## The Feynman–Kac proof and the Hummer–Szabo reconstruction

### Premises

A classical system with microstate $x$ is held at temperature $T$, with $\beta=1/k_BT$. A coordinate $\zeta(x)$, such as the distance between two ions, is coupled to a prescribed steering potential $u$. With $H_{\rm s}$ the energy of the unsteered system,

$$H(x,t)=H_{\rm s}(x)+u(\zeta(x),t),\qquad Z_t=\int dx\,e^{-\beta H(x,t)}. \tag{1}$$

A trajectory is written $x_t$, with $z_t=\zeta(x_t)$. Angular brackets average over trajectories driven by the same protocol, and $\dot H=\partial H/\partial t$ is taken at fixed $x$. For discrete states, integrals become sums and delta functions become Kronecker symbols. We make four assumptions.

1. **Markov dynamics.** The transition density $P(x,t|y,s)$ is non-negative and normalised in $x$. The operator $(P_{t,s}f)(x)=\int dy\,P(x,t|y,s)f(y)$ obeys the forward and backward equations with generator $L_t$:
$$\partial_tP_{t,s}=L_tP_{t,s},\qquad \partial_sP_{t,s}=-P_{t,s}L_s,\qquad P_{s,s}=1. \tag{2}$$
2. **Stationarity of the instantaneous Boltzmann law.** At each time, $L_t\,e^{-\beta H(x,t)}=0$.
3. **Initial equilibrium.** The starting density is $p_0=e^{-\beta H(x,0)}/Z_0$, where $Z_0$ is finite and includes the steering potential at $t=0$.
4. **Bounded driving.** $|\dot H|\le M$ for all $x$ throughout the protocol, apart from finitely many bounded jumps of $H$.

Overdamped Langevin motion with diffusion coefficient $D$ satisfies premise 2: its generator is $L_tf=\nabla\cdot D(\nabla f+\beta f\nabla H)$, and the bracket vanishes for $f=e^{-\beta H}$. A jump process whose rates obey detailed balance, $w_{x\to y}e^{-\beta H(x,t)}=w_{y\to x}e^{-\beta H(y,t)}$, also satisfies it, because the fluxes between each pair of states cancel.

The work done on the system is defined as the energy change caused by the explicit time dependence of $H$:

$$W_t=\int_0^t ds\,\dot H(x_s,s). \tag{3}$$

A jump from $H^-$ to $H^+$ leaves the microstate unchanged and adds $H^+(x)-H^-(x)$ to the work. We first treat protocols without jumps.

### The Feynman–Kac equation

Weight each trajectory by its work, and define

$$g_t(x)=\left\langle\delta(x-x_t)\,e^{-\beta W_t}\right\rangle .$$

Along one trajectory, (3) gives $d\,e^{-\beta W_s}/ds=-\beta\dot H(x_s,s)\,e^{-\beta W_s}$. Integration from $W_0=0$ yields

$$e^{-\beta W_t}=1-\beta\int_0^t ds\,\dot H(x_s,s)\,e^{-\beta W_s}. \tag{4}$$

Multiply (4) by $\delta(x-x_t)$ and average. Premise 4 bounds the integrand of (4), so the average and the time integral may be interchanged. The first term gives the actual density $p_t=P_{t,0}\,p_0$. In the second, $x_s$ and $W_s$ are fixed by the path up to time $s$. Given that path, the Markov property makes the density of $x_t$ equal to $P(x,t|x_s,s)$. Hence

$$\left\langle\delta(x-x_t)\,\dot H(x_s,s)\,e^{-\beta W_s}\right\rangle=\int dy\,P(x,t|y,s)\,\dot H(y,s)\,g_s(y).$$

Writing $\dot H_s$ for multiplication by $\dot H(\cdot,s)$, we obtain the closed equation

$$g_t=P_{t,0}\,p_0-\beta\int_0^t ds\,P_{t,s}\,\dot H_s\,g_s. \tag{5}$$

Now differentiate with respect to $t$. The upper limit contributes $-\beta\dot H_tg_t$. By the forward equation, the derivatives of the propagators combine into $L_t$ acting on the whole right side of (5). The result is the Feynman–Kac equation,

$$\partial_tg_t=L_tg_t-\beta\dot H_t\,g_t,\qquad g_0=p_0. \tag{6}$$

The first term transports weight between states, and the second removes or adds weight at the rate at which work is done. Premise 2 has not yet been used.

### Solution and uniqueness

Consider $f_t(x)=e^{-\beta H(x,t)}/Z_0$. Premise 3 gives $f_0=p_0$, premise 2 gives $L_tf_t=0$, and direct differentiation gives $\partial_tf_t=-\beta\dot H_tf_t$. Thus $f_t$ solves (6).

To identify it with $g_t$, use the backward equation:

$$\partial_s\left(P_{t,s}f_s\right)=P_{t,s}\left(\partial_sf_s-L_sf_s\right)=-\beta P_{t,s}\,\dot H_sf_s .$$

Integration over $s$ from $0$ to $t$ shows that $f_t$ also solves (5). The difference $d_t=g_t-f_t$ therefore satisfies (5) without its first term. A non-negative normalised kernel cannot increase the norm $\|d\|=\int dx\,|d(x)|$, so

$$\|d_t\|\le\beta M\int_0^t ds\,\|d_s\| .$$

Both $|W_s|$ and $|H(x,s)-H(x,0)|$ are at most $Ms$, which gives $\|d_s\|\le 2e^{\beta Mt}$ for $s\le t$. Inserting the inequality into itself $n$ times leads to $\|d_t\|\le 2e^{\beta Mt}(\beta Mt)^n/n!$, and this tends to zero as $n\to\infty$. We have proved

$$\boxed{\left\langle\delta(x-x_t)\,e^{-\beta W_t}\right\rangle=\frac{e^{-\beta H(x,t)}}{Z_0}} \tag{7}$$

At a jump, the weight of each trajectory at $x$ is multiplied by $e^{-\beta(H^+-H^-)}$, which turns $e^{-\beta H^-}/Z_0$ into $e^{-\beta H^+}/Z_0$. The argument then restarts from this initial value. Equation (7) thus holds under premises 1–4 at any driving speed.

Integration over $x$ gives the Jarzynski equality,

$$\eta_t\equiv\left\langle e^{-\beta W_t}\right\rangle=\frac{Z_t}{Z_0}=e^{-\beta\Delta F_t}, \tag{8}$$

where $\Delta F_t$ is the equilibrium free-energy change of the system together with its steering potential. Jensen's inequality, $\langle e^{-\beta W_t}\rangle\ge e^{-\beta\langle W_t\rangle}$, then implies $\langle W_t\rangle\ge\Delta F_t$.

### Removing the steering potential

Define the free-energy profile of the unsteered system by

$$e^{-\beta G_0(z)}=\frac{\ell}{Z_0}\int dx\,\delta(z-\zeta(x))\,e^{-\beta H_{\rm s}(x)}. \tag{9}$$

The arbitrary length $\ell$ and the factor $Z_0$ fix the additive constant of $G_0$. Multiply (7) by $\delta(z-\zeta(x))$ and integrate over $x$. The delta function sets $u(\zeta(x),t)=u(z,t)$, so this factor leaves the integral:

$$\left\langle\delta(z-z_t)\,e^{-\beta W_t}\right\rangle=e^{-\beta u(z,t)}\,\frac{e^{-\beta G_0(z)}}{\ell}. \tag{10}$$

Each time slice therefore determines the profile. To combine slices recorded at times $t_m$, introduce

$$\rho_m(z)=\frac{\left\langle\delta(z-z_{t_m})\,e^{-\beta W_{t_m}}\right\rangle}{\eta_{t_m}},\qquad b_m(z)=\frac{e^{-\beta u(z,t_m)}}{\eta_{t_m}},\qquad \phi(z)=\frac{e^{-\beta G_0(z)}}{\ell}.$$

By (7) and (8), $\rho_m$ is the normalised equilibrium density of $z$ in the steering potential at time $t_m$. Equation (10) reads $\rho_m=b_m\phi$. Consequently

$$\phi=\sum_m c_m\,\frac{\rho_m}{b_m}\qquad\text{for any weights with}\quad\sum_mc_m(z)=1. \tag{11}$$

We select the weights with an error model. Take the $\eta_{t_m}$ as known, and the estimates of the $\rho_m$ as independent, with variances $C\rho_m$ and the same $C$ for all slices. In this model, the variance of the estimate (11) is then

$$\sum_m c_m^2\,\frac{C\rho_m}{b_m^2}=C\phi\sum_m\frac{c_m^2}{b_m}.$$

The Cauchy–Schwarz inequality gives

$$1=\Big(\sum_mc_m\Big)^2\le\Big(\sum_m\frac{c_m^2}{b_m}\Big)\Big(\sum_mb_m\Big),$$

with equality when $c_m\propto b_m$. The variance is therefore least for $c_m=b_m/\sum_nb_n$, and (11) becomes $\phi=\sum_m\rho_m/\sum_mb_m$. Written out, this is the Hummer–Szabo formula:

$$\boxed{e^{-\beta G_0(z)}=\ell\;\frac{\displaystyle\sum_m\frac{\left\langle\delta(z-z_{t_m})\,e^{-\beta W_{t_m}}\right\rangle}{\left\langle e^{-\beta W_{t_m}}\right\rangle}}{\displaystyle\sum_m\frac{e^{-\beta u(z,t_m)}}{\left\langle e^{-\beta W_{t_m}}\right\rangle}}} \tag{12}$$

As a case of (11), this identity between ensemble averages follows from premises 1–4. The error model enters in the choice among the weights.

With $\mathcal N$ independent pulls, the averages are replaced by sample means. The sample mean of $e^{-\beta W_t}$ has relative variance $R/\mathcal N$, where

$$R=\frac{\left\langle e^{-2\beta W_t}\right\rangle}{\eta_t^2}-1. \tag{13}$$

The second moment is the integral of $q_t(x)=\langle\delta(x-x_t)e^{-2\beta W_t}\rangle$. Repeating the steps from (4) to (6) shows that $q_t$ obeys (6) with $2\beta$ in the last term.

### Illustration: pulling a model Na⁺Cl⁻ pair apart in water

We represent the ion separation by a jump process on the 13 sites $r_i=r_0+ia$, $i=0,\dots,12$, with assumed $r_0=$ 0.24 nm and $a=$ 0.03 nm. The solvent enters through a diffusion coefficient and an effective energy, which plays the part of $H_{\rm s}$ and equals $G_0$ up to a constant:

$$\beta H_{\rm s}(r)=\Big(\frac{\sigma}{r}\Big)^{12}-\frac{l_B}{r}+B\,e^{-(r-r_b)^2/2s_b^2}-2\ln\frac ra . \tag{14}$$

The terms are a repulsive core, the screened Coulomb attraction, a solvent barrier and the entropy of a spherical shell of area $4\pi r^2$. We assume $\sigma=$ 0.25 nm, $B=$ 4, $r_b=$ 0.36 nm, $s_b=$ 0.04 nm and a relative permittivity $\varepsilon_r=$ 80. At $T=$ 300 K the Bjerrum length is $l_B=e^2/(4\pi\varepsilon_0\varepsilon_rk_BT)=$ 0.696 nm. The profile has a contact minimum at $r_1=$ 0.27 nm and a barrier at $r_4=$ 0.36 nm. All results below belong to this model.

Hops between neighbouring sites occur at the rates

$$w_{i\to j}=\frac{D}{a^2}\,e^{-\beta(H_j-H_i)/2},$$

where $H_i=H(r_i,t)$ and the relative diffusion coefficient is assumed to be $D=$ 0.003 nm²/ps. No hops leave the end sites. The product $w_{i\to j}e^{-\beta H_i}$ is symmetric in $i$ and $j$, so detailed balance holds.

The steering potential is $u=\frac12\kappa(r-\lambda)^2$ with $\kappa=$ 1 N/m. The pair starts in equilibrium at $\lambda=$ 0.27 nm. The spring centre then makes five jumps of 0.06 nm, each followed by a rest of $\tau=$ 2 ps. Slices are recorded at $t_m=m\tau$, $m=0,\dots,5$, that is, at the start and at the end of each rest.

Let $L_m$ be the generator during rest $m$, with off-diagonal elements $(L_m)_{ji}=w_{i\to j}$ and columns summing to zero. Let $U_m$ be the diagonal matrix of the work increments $u(r_i,t_m)-u(r_i,t_{m-1})$. The jump rule and (6) give

$$p_m=e^{\tau L_m}p_{m-1},\qquad g_m=e^{\tau L_m}e^{-\beta U_m}g_{m-1},\qquad q_m=e^{\tau L_m}e^{-2\beta U_m}q_{m-1},$$

with all three vectors starting from $p_0$. The components of $g_m$ sum to $\eta_{t_m}$, and the mean total work is $\langle W\rangle=\sum_{m=1}^5\sum_i(U_mp_{m-1})_i$.

The pair lags behind equilibrium. Its final mean separation is 0.542 nm, against 0.550 nm for the Boltzmann law in the final spring. The mean work is 4.20 $k_BT$, whereas the exponential average (8) gives $\Delta F=$ -1.52 $k_BT$, in agreement with the ratio of the partition sums. The difference, 5.72 $k_BT$, is dissipated.

The table compares the input profile with the reconstruction (12). Its last column omits the work weights in the numerator, using the actual distributions $p_m$ in place of $\rho_m$ with the same denominator. Energies are in units of $k_BT$, measured from the value at the contact site $r_1$.

| Separation (nm) | Input (14) | Reconstruction (12) | Unweighted histograms |
|---|---|---|---|
| 0.24 | 0.87 | 0.87 | 1.06 |
| 0.30 | 0.74 | 0.74 | 0.46 |
| 0.36 | 3.37 | 3.37 | 2.98 |
| 0.42 | 0.62 | 0.62 | 1.49 |
| 0.48 | -0.69 | -0.69 | 0.20 |
| 0.54 | -0.81 | -0.81 | -0.05 |
| 0.60 | -0.89 | -0.89 | -0.19 |

The unweighted histograms overestimate the free energy at the largest separation by 0.70 $k_BT$. The work-weighted histograms recover the input profile, including its barrier of 3.37 $k_BT$, from pulls lasting 10 ps. The sampling cost follows from (13): at the final slice $R=$ 130, so estimating $\langle e^{-\beta W}\rangle$ with a relative standard deviation of 0.1 takes about 1.3 × 10⁴ independent pulls.

Compared with the input profile (14), drawn as a continuous curve, the work-weighted reconstruction (12) agrees at all 13 sites, whereas the unweighted histograms put the barrier top too low and the separated pair too high. Both sets of points use exact ensemble averages for $\kappa=$ 1 N/m and $\tau=$ 2 ps, and each profile is measured from its value at the contact site $r_1$.

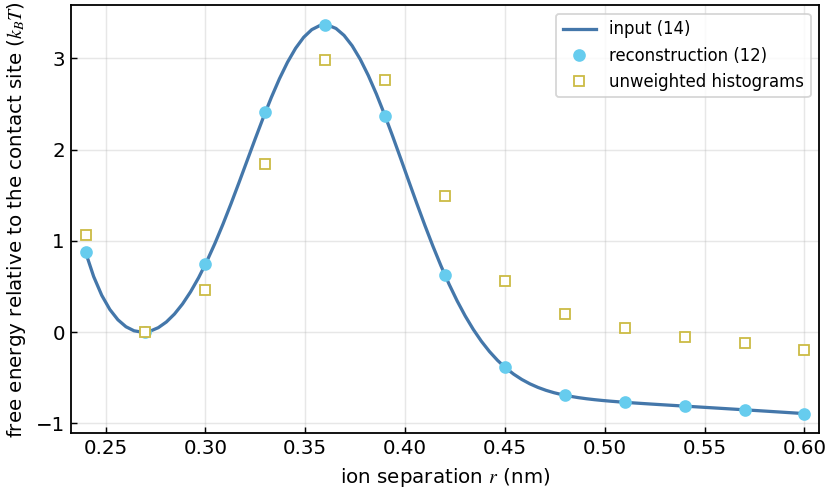

